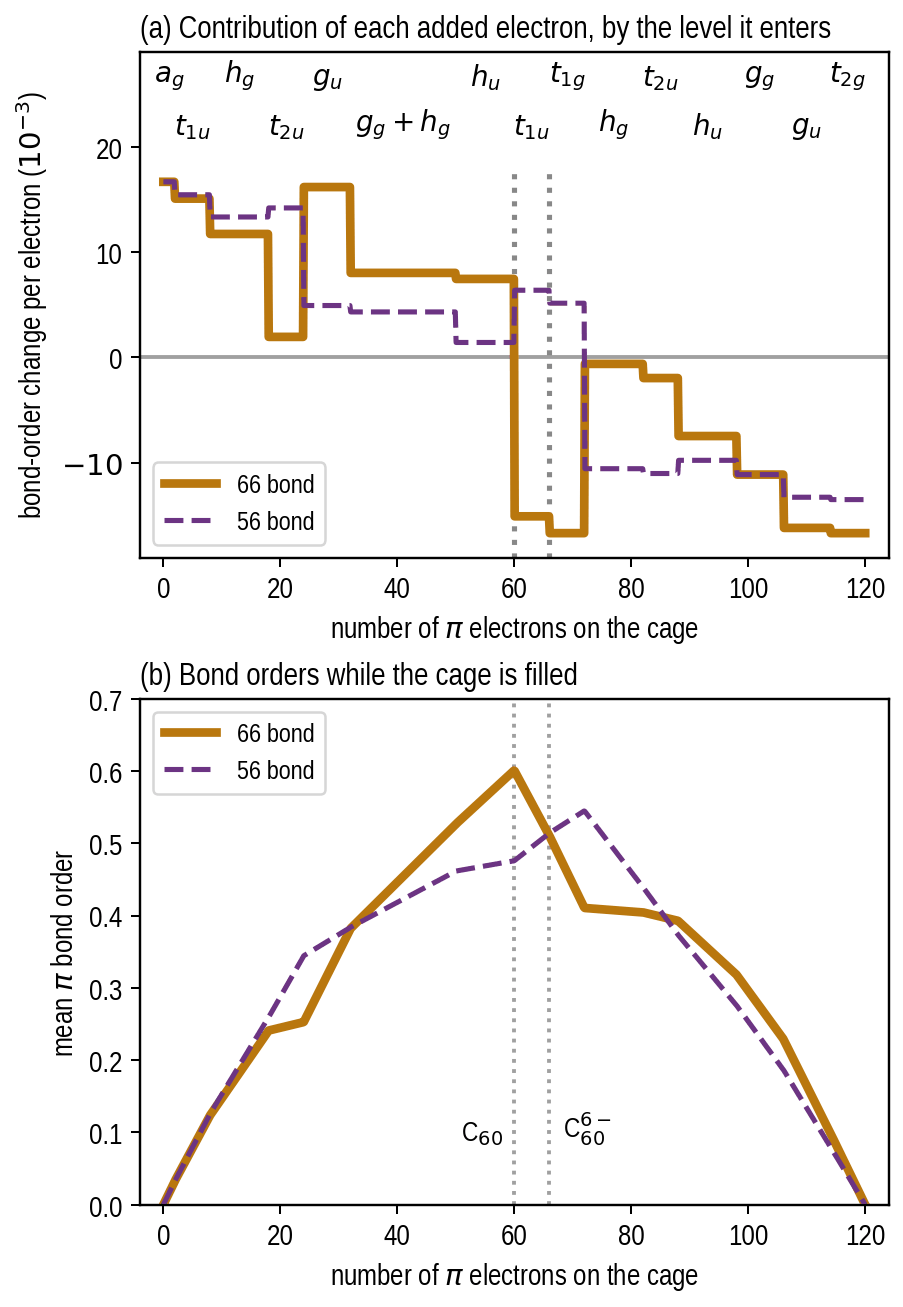

Give neutral benzene a seventh π electron and, in Hückel theory, every bond loses. Averaged over the degenerate pair of orbitals it can enter, that electron lowers each bond order by 1/12, exactly what the sixth had added. Benzene is alternant: its orbitals pair at energies mirrored about the nonbonding level, and each bond's contribution changes sign between partners.

Now send the 61st electron into C₆₀, treated by the same theory with frozen atoms and one resonance integral for all bonds. It enters $t_{1u}$, just right of the first dotted line in (a). The bonds shared by two hexagons (66) lose, as in benzene, but the pentagon edges (56) gain. Nor do the steps on either side of 60 mirror each other in sign and height, as pairing would demand. Pentagons are odd rings, so the atoms cannot be divided into two alternating sets, and the pairing theorem no longer applies.

The electron's net effect follows from the two step heights, about −15 and +6.5, and the 30 bonds of type 66 and 60 of type 56:

$$[30(-15)+60(6.5)]\times10^{-3}\approx-0.06,$$

uncertain by a few hundredths from the reading. The corresponding sum for benzene's seventh electron is $6\times(-1/12)=-0.5$. The fullerene electron mostly moves π bonding from one set of bonds to the other; the benzene electron destroys it.

Five more electrons repeat this transfer, and at the second dotted line in (b) the bond alternation of the neutral cage has almost vanished. Repulsion among the added electrons, which the model omits, could alter this balance.

Benzene's rule does return. Keep adding electrons until both traces in (a) lie below zero: from there each newcomer weakens both kinds of bond. The dashed curve in (b) has its summit at that same filling, whereas benzene's bond order peaks at neutrality. The distance from the first dotted line to that summit counts the electrons the pentagon edges can accept with profit.